Dear colleague,

Far down your channel the growth rate falls exponentially with distance. The decay constant follows from a single pure number, the Sherwood number of a channel in which one wall deposits and the other is inert. Below I derive that number and the decay law from stated premises, and then apply them to trimethylindium in hydrogen.

\subsection*{Premises and conventions}

The reactor is a wide horizontal channel of height $H$. The coordinate $x$ runs downstream from the leading edge of the susceptor, and $y$ runs upward from the susceptor at $y=0$ to the ceiling at $y=H$. I assume the following.

\begin{enumerate}
\item The flow is steady, laminar and fully developed, and nothing depends on the direction across the width.
\item Gas density, viscosity and the diffusion coefficient $D$ of the precursor are uniform. The precursor is so dilute that its consumption leaves the flow unchanged.
\item Thermal diffusion, diffusion along $x$ and gas-phase reactions are left out.
\item Growth is transport-limited: the precursor concentration $c(x,y)$, in molecules per volume, vanishes at the susceptor. The ceiling neither consumes nor releases precursor.
\item The gas reaches $x=0$ with uniform concentration $c_0$.
\item Each precursor molecule that reaches the susceptor adds the same volume $\Omega$ to the film.
\end{enumerate}

The velocity comes first. With a constant pressure gradient $-g$ and viscosity $\mu$, the momentum balance is $\mu u''=-g$ with $u(0)=u(H)=0$. Its solution is $u=(g/2\mu)\,y(H-y)$, whose mean over the height is $U=gH^2/(12\mu)$. Eliminating $g$ gives
\begin{equation}
u(y)=6U\,\frac{y}{H}\left(1-\frac{y}{H}\right).
\label{eq:u}
\end{equation}

The precursor then obeys
\begin{equation}
u\,\frac{\partial c}{\partial x}=D\,\frac{\partial^2 c}{\partial y^2},\qquad
c(x,0)=0,\quad \left.\frac{\partial c}{\partial y}\right|_{y=H}=0,\quad c(0,y)=c_0 .
\label{eq:pde}
\end{equation}

Three definitions fix the language. The bulk-mean concentration is weighted with the velocity, the flux $J$ is counted positive toward the susceptor, and the Sherwood number is based on the full height $H$:
\begin{equation}
c_b=\frac{1}{UH}\int_0^H u\,c\,dy,\qquad
J=D\left.\frac{\partial c}{\partial y}\right|_{y=0},\qquad
\mathrm{Sh}_H=\frac{JH}{D\,c_b}.
\label{eq:def}
\end{equation}
The growth rate is $G=\Omega J$.

\subsection*{Scaled problem and mass balance}

Set
\begin{equation}
\eta=\frac{y}{H},\qquad \xi=\frac{Dx}{UH^2},\qquad \theta=\frac{c}{c_0},\qquad w(\eta)=6\eta(1-\eta).
\end{equation}
The weight satisfies $\int_0^1 w\,d\eta=1$. Equation \eqref{eq:pde} becomes
\begin{equation}
w\,\frac{\partial\theta}{\partial\xi}=\frac{\partial^2\theta}{\partial\eta^2},\qquad
\theta(\xi,0)=0,\quad \left.\frac{\partial\theta}{\partial\eta}\right|_{\eta=1}=0,\quad \theta(0,\eta)=1 .
\label{eq:scaled}
\end{equation}
Write $\theta_b=c_b/c_0=\int_0^1 w\theta\,d\eta$ and $q=\partial\theta/\partial\eta$ at $\eta=0$, so that $J=(Dc_0/H)\,q$. Integrating \eqref{eq:scaled} over the height, with no flux at the ceiling, gives
\begin{equation}
\frac{d\theta_b}{d\xi}=-q,\qquad \mathrm{Sh}_H=\frac{q}{\theta_b}=-\frac{d\ln\theta_b}{d\xi}.
\label{eq:balance}
\end{equation}
The Sherwood number is therefore the local logarithmic decay rate of the bulk mean, measured in $\xi$. It remains to find that rate far downstream.

\subsection*{Modes of the channel}

A separated solution $\theta=Y(\eta)e^{-\lambda\xi}$ requires
\begin{equation}
Y''+\lambda wY=0,\qquad Y(0)=0,\quad Y'(1)=0 .
\label{eq:ev}
\end{equation}
Integrating once from $\eta$ to $1$ and once from $0$ to $\eta$ turns this into
\begin{equation}
Y'(\eta)=\lambda\int_\eta^1 wY\,ds,\qquad
Y(\eta)=\lambda\int_0^1\min(\eta,s)\,w(s)Y(s)\,ds .
\label{eq:int}
\end{equation}
With $f=\sqrt{w}\,Y$ the second relation reads $f=\lambda Kf$, where the integral operator $K$ has the continuous symmetric kernel $\sqrt{w(\eta)}\min(\eta,s)\sqrt{w(s)}$. Since $\min(\eta,s)$ is the length of the interval of $t$ that lies below both $\eta$ and $s$,
\begin{equation}
\langle f,Kf\rangle=\int_0^1\left(\int_t^1\sqrt{w}\,f\,ds\right)^2dt\ \ge 0 .
\label{eq:pos}
\end{equation}
The right side vanishes only if the inner integral is zero for every $t$, which forces $f=0$ almost everywhere. The Hilbert--Schmidt theorem for continuous symmetric kernels then supplies a complete orthogonal set $f_n$ with positive eigenvalues $1/\lambda_n$ that tend to zero. Each eigenvalue is simple, because a solution of \eqref{eq:ev} with $Y(0)=0$ is fixed up to a factor by $Y'(0)$. Hence $0<\lambda_1<\lambda_2<\dots$, and $\int_0^1 wY_mY_n\,d\eta=0$ for $m\ne n$.

The sum of the inverse eigenvalues is known in closed form. Mercer's theorem, which holds for a continuous positive kernel, gives
\begin{equation}
\sum_n\frac1{\lambda_n}=\int_0^1\eta\,w(\eta)\,d\eta=6\left(\frac13-\frac14\right)=\frac12 .
\label{eq:trace}
\end{equation}

\subsection*{The solution and its far limit}

Define
\begin{equation}
b_n=\int_0^1 wY_n\,d\eta,\qquad N_n=\int_0^1 wY_n^2\,d\eta,\qquad p_n=\frac{b_n^2}{N_n}.
\end{equation}
Expanding the inlet profile $\theta=1$ in the modes gives the coefficients $b_n/N_n$, so
\begin{equation}
\theta(\xi,\eta)=\sum_n\frac{b_n}{N_n}\,Y_n(\eta)\,e^{-\lambda_n\xi}.
\label{eq:series}
\end{equation}
For $\xi>0$ this series may be differentiated term by term. By the Cauchy--Schwarz inequality $|b_n|\le\sqrt{N_n}$, and by \eqref{eq:int} $|Y_n'|\le\lambda_n\sqrt{N_n}$. Each term of the differentiated series is thus at most $\lambda_ne^{-\lambda_n\xi}$ in magnitude. Since $\lambda^2e^{-\lambda\xi}\le 4/(e\xi)^2$, this is at most $4/(e\xi)^2$ times $1/\lambda_n$, and the sum of the $1/\lambda_n$ converges by \eqref{eq:trace}. The same argument with higher powers of $\lambda$ covers the remaining derivatives.

The solution is also unique. The difference $d$ of two solutions starts from zero and obeys $\frac{d}{d\xi}\int_0^1 wd^2\,d\eta=-2\int_0^1(\partial d/\partial\eta)^2d\eta\le0$, so it stays zero.

Setting $\eta=0$ in the first relation of \eqref{eq:int} gives $Y_n'(0)=\lambda_nb_n$. The bulk mean and the wall gradient are therefore
\begin{equation}
\theta_b=\sum_np_n\,e^{-\lambda_n\xi},\qquad
q=\sum_n\lambda_np_n\,e^{-\lambda_n\xi},\qquad \sum_np_n=1 .
\label{eq:sums}
\end{equation}
The last relation is Parseval's identity for the function $1$, whose weighted norm is $\int_0^1 w\,d\eta=1$. Dividing,
\begin{equation}
\mathrm{Sh}_H(\xi)=\frac{\sum_n\lambda_np_ne^{-\lambda_n\xi}}{\sum_np_ne^{-\lambda_n\xi}} .
\label{eq:sh}
\end{equation}
This is an average of the $\lambda_n$ with nonnegative weights. Its derivative with respect to $\xi$ is minus the variance of the $\lambda_n$ under the same weights, so $\mathrm{Sh}_H$ never rises along the susceptor.

The limit is $\lambda_1$ provided that $p_1$ is not zero. To see that it is not, note that $1/\lambda_1$ is the largest value of $\langle f,Kf\rangle/\langle f,f\rangle$, reached by $f_1$. The kernel is nonnegative, so replacing $f_1$ by $|f_1|$ cannot lower this quotient. Hence $|f_1|$ reaches the maximum too and is an eigenfunction with the same eigenvalue. Because the eigenvalue is simple, $f_1$ has one sign, and $b_1=\int_0^1\sqrt{w}\,f_1\,d\eta\neq0$. Therefore
\begin{equation}
\lim_{\xi\to\infty}\mathrm{Sh}_H=\lambda_1 .
\label{eq:limit}
\end{equation}
The Sherwood number and the decay constant are the same number, because $H$ is the length and $c_b$ the concentration in the definition \eqref{eq:def}.

\subsection*{Bracketing the lowest eigenvalue}

Before solving for $\lambda_1$, let us fence it in, so that the root found below can be identified beyond doubt. All terms of \eqref{eq:trace} are positive, so $1/\lambda_1<1/2$ and $\lambda_1>2$.

For an upper bound take any smooth trial function $\phi$ with $\phi(0)=0$, and put $g(t)=\int_t^1w\phi\,ds$ (this $g$ is unrelated to the pressure gradient). Integration by parts and the Cauchy--Schwarz inequality give
\begin{equation}
\int_0^1w\phi^2d\eta=\int_0^1\phi'g\,dt\le
\left(\int_0^1\phi'^2dt\right)^{1/2}\left(\int_0^1g^2dt\right)^{1/2}.
\end{equation}
By \eqref{eq:pos} with $f=\sqrt{w}\,\phi$, the last integral is $\langle f,Kf\rangle\le\lambda_1^{-1}\int_0^1w\phi^2d\eta$. Squaring and cancelling one factor leaves
\begin{equation}
\lambda_1\le\frac{\int_0^1\phi'^2d\eta}{\int_0^1w\phi^2d\eta}.
\end{equation}
Choose $\phi=\sin(\pi\eta/2)$. The numerator is $\pi^2/8$. In the denominator $\phi^2=\frac12(1-\cos\pi\eta)$, and the cosine drops out because it is odd about $\eta=1/2$ while $w$ is even. The denominator is $1/2$, and so
\begin{equation}
2<\lambda_1\le\frac{\pi^2}{4}.
\label{eq:bracket}
\end{equation}

The same sum keeps the second eigenvalue away. From \eqref{eq:trace} and \eqref{eq:bracket}, $1/\lambda_2<1/2-1/\lambda_1\le1/2-4/\pi^2$, hence
\begin{equation}
\lambda_2>\Lambda,\qquad \Lambda=\frac{2\pi^2}{\pi^2-8}.
\label{eq:Lam}
\end{equation}
The value of $\Lambda$ is 10.6, above $\pi^2/4$. The interval \eqref{eq:bracket} thus contains exactly one eigenvalue, namely $\lambda_1$.

\subsection*{Solving for the number}

Measure height from midchannel with $s=\eta-1/2$ and let $\kappa=\sqrt{6\lambda}$. Equation \eqref{eq:ev} becomes
\begin{equation}
\frac{d^2Y}{ds^2}+\kappa^2\left(\frac14-s^2\right)Y=0 .
\label{eq:mid}
\end{equation}
Substitute $Y=e^{-\kappa s^2/2}v$, which gives $v''-2\kappa sv'+(\kappa^2/4-\kappa)v=0$. With $z=\kappa s^2$ one has $v''=4\kappa z\,v_{zz}+2\kappa\,v_z$ and $2\kappa sv'=4\kappa z\,v_z$. Division by $4\kappa$ produces Kummer's equation,
\begin{equation}
z\,v_{zz}+\left(\frac12-z\right)v_z-\left(\frac14-\frac{\kappa}{16}\right)v=0 .
\end{equation}
Let $M(a,b,z)=\sum_{j\ge0}\frac{(a)_j}{(b)_j}\frac{z^j}{j!}$ be Kummer's function, with $(a)_0=1$ and $(a)_j=a(a+1)\cdots(a+j-1)$. An even and an odd solution of \eqref{eq:mid} are
\begin{align}
E(s)&=e^{-\kappa s^2/2}\,M\!\left(\tfrac14-\tfrac{\kappa}{16},\tfrac12,\kappa s^2\right),\nonumber\\
O(s)&=s\,e^{-\kappa s^2/2}\,M\!\left(\tfrac34-\tfrac{\kappa}{16},\tfrac32,\kappa s^2\right).
\label{eq:EO}
\end{align}

Put $Y=\alpha E+\beta O$. Using the parities, the susceptor condition at $s=-1/2$ and the ceiling condition at $s=1/2$ are
\begin{equation}
\alpha E(\tfrac12)-\beta O(\tfrac12)=0,\qquad
\alpha E'(\tfrac12)+\beta O'(\tfrac12)=0 .
\end{equation}
A nonzero pair $(\alpha,\beta)$ exists when the determinant $EO'+OE'$ vanishes. This is the derivative of a product, so the eigenvalue condition is
\begin{equation}
\left.\frac{d}{ds}\bigl[E(s)\,O(s)\bigr]\right|_{s=1/2}=0 .
\label{eq:char}
\end{equation}
To make it explicit, use $dM(a,b,z)/dz=(a/b)M(a+1,b+1,z)$ and abbreviate, all at $z=\kappa/4$,
\begin{align}
M_1&=M\!\left(\tfrac14-\tfrac{\kappa}{16},\tfrac12,z\right), &
M_2&=M\!\left(\tfrac34-\tfrac{\kappa}{16},\tfrac32,z\right),\nonumber\\
M_3&=M\!\left(\tfrac54-\tfrac{\kappa}{16},\tfrac32,z\right), &
M_4&=M\!\left(\tfrac74-\tfrac{\kappa}{16},\tfrac52,z\right).
\end{align}
Removing the nonzero factor $\frac12e^{-\kappa/4}$ from \eqref{eq:char} leaves
\begin{equation}
(2-\kappa)M_1M_2+\kappa\left[\left(\tfrac12-\tfrac{\kappa}{8}\right)M_3M_2+\left(\tfrac12-\tfrac{\kappa}{24}\right)M_1M_4\right]=0 .
\label{eq:root}
\end{equation}

The bracket \eqref{eq:bracket} corresponds to $2\sqrt3<\kappa\le\pi\sqrt{3/2}$. The root of \eqref{eq:root} in that interval is $\kappa_1=$ 3.8187, and $\lambda_1=\kappa_1^2/6$ gives
\begin{equation}
\mathrm{Sh}_H\to\lambda_1=2.430.
\label{eq:number}
\end{equation}
If you prefer the hydraulic diameter, which is $2H$ for a wide channel, the same transfer coefficient reads $\mathrm{Sh}_{2H}=2\lambda_1=$ 4.861.

\subsection*{The growth-rate law}

Keeping the first term of $q$ in \eqref{eq:sums} and restoring dimensions, the far growth rate is
\begin{equation}
G(x)\simeq\Omega\,\frac{Dc_0}{H}\,\lambda_1p_1\exp\left(-\frac{\lambda_1Dx}{UH^2}\right).
\label{eq:law}
\end{equation}
The amplitude follows from the mode $Y_1=O(\frac12)E(s)+E(\frac12)O(s)$, which satisfies both wall conditions at $\kappa=\kappa_1$. Its integrals give $p_1=$ 0.896.

The error of \eqref{eq:law} can be bounded. For $\lambda\xi\ge1$ the function $\lambda e^{-\lambda\xi}$ decreases with $\lambda$. If $\Lambda\xi\ge1$, all terms with $n\ge2$ together therefore contribute at most $(1-p_1)\Lambda e^{-\Lambda\xi}$ to $q$. The true growth rate is the right side of \eqref{eq:law} times $1+\delta(\xi)$, where
\begin{equation}
0\le\delta(\xi)\le\varepsilon(\xi)=\frac{\Lambda(1-p_1)}{\lambda_1p_1}\,e^{-(\Lambda-\lambda_1)\xi}.
\label{eq:eps}
\end{equation}

How far downstream does the growth rate become a single exponential? The plot shows the scaled growth rate $GH/(\Omega Dc_0)$ against $\xi$ on a logarithmic scale, as the first term alone and as that term times $1+\varepsilon(\xi)$; in these variables the curves are the same for every $H$, $U$ and $D$. The true rate lies between the two curves, which are visibly apart at the left edge and close onto the straight line of the first term downstream.

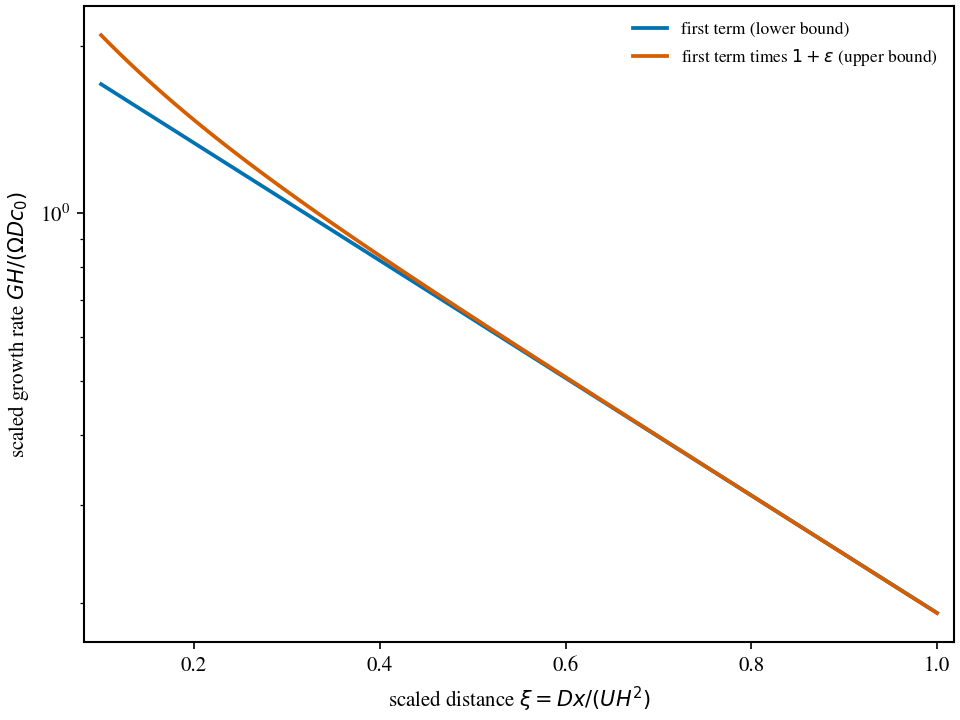

For two far positions $x_1<x_2$ the inlet concentration, the film volume per molecule and the amplitude cancel:
\begin{equation}
\frac{G(x_2)}{G(x_1)}\simeq\exp\left(-\frac{x_2-x_1}{\ell}\right),\qquad
\ell=\frac{UH^2}{\lambda_1D}.
\label{eq:ratio}
\end{equation}
At fixed height and fixed $D$, doubling the mean velocity doubles the decay length $\ell$. At fixed volume flow per width $Q=UH$, one has $\ell=QH/(\lambda_1D)$, so a lower ceiling shortens the decay length in proportion to $H$.

\subsection*{Trimethylindium in hydrogen}

Take your InP channel with $H=$ 1.5 cm and a mean velocity $U=$ 100 cm/s. For the diffusion coefficient of trimethylindium in hydrogen I use an assumed model value, $D=$ 10 cm$^2$/s, so the numbers below belong to the model. The indium supply is taken to set the growth rate, as premises 4 and 6 require.

The decay length from \eqref{eq:ratio} is $\ell=$ 9.26 cm. Suppose the growth rate at $x_1=$ 12 cm is 0.5 nm/s, a made-up reading, and you want the rate at $x_2=$ 18 cm. The scaled distances are $\xi_1=$ 0.533 and $\xi_2=$ 0.800, and $\Lambda\xi_1=$ 5.63 exceeds 1, so the bound \eqref{eq:eps} applies at both positions. The ratio is
\begin{equation}
\frac{G(x_2)}{G(x_1)}\simeq 0.5230,
\end{equation}
which puts the growth rate at $x_2$ at 0.262 nm/s. By \eqref{eq:eps} the full series places the ratio between $e^{-(x_2-x_1)/\ell}/(1+\varepsilon(\xi_1))=$ 0.5196 and $e^{-(x_2-x_1)/\ell}(1+\varepsilon(\xi_2))=$ 0.5234.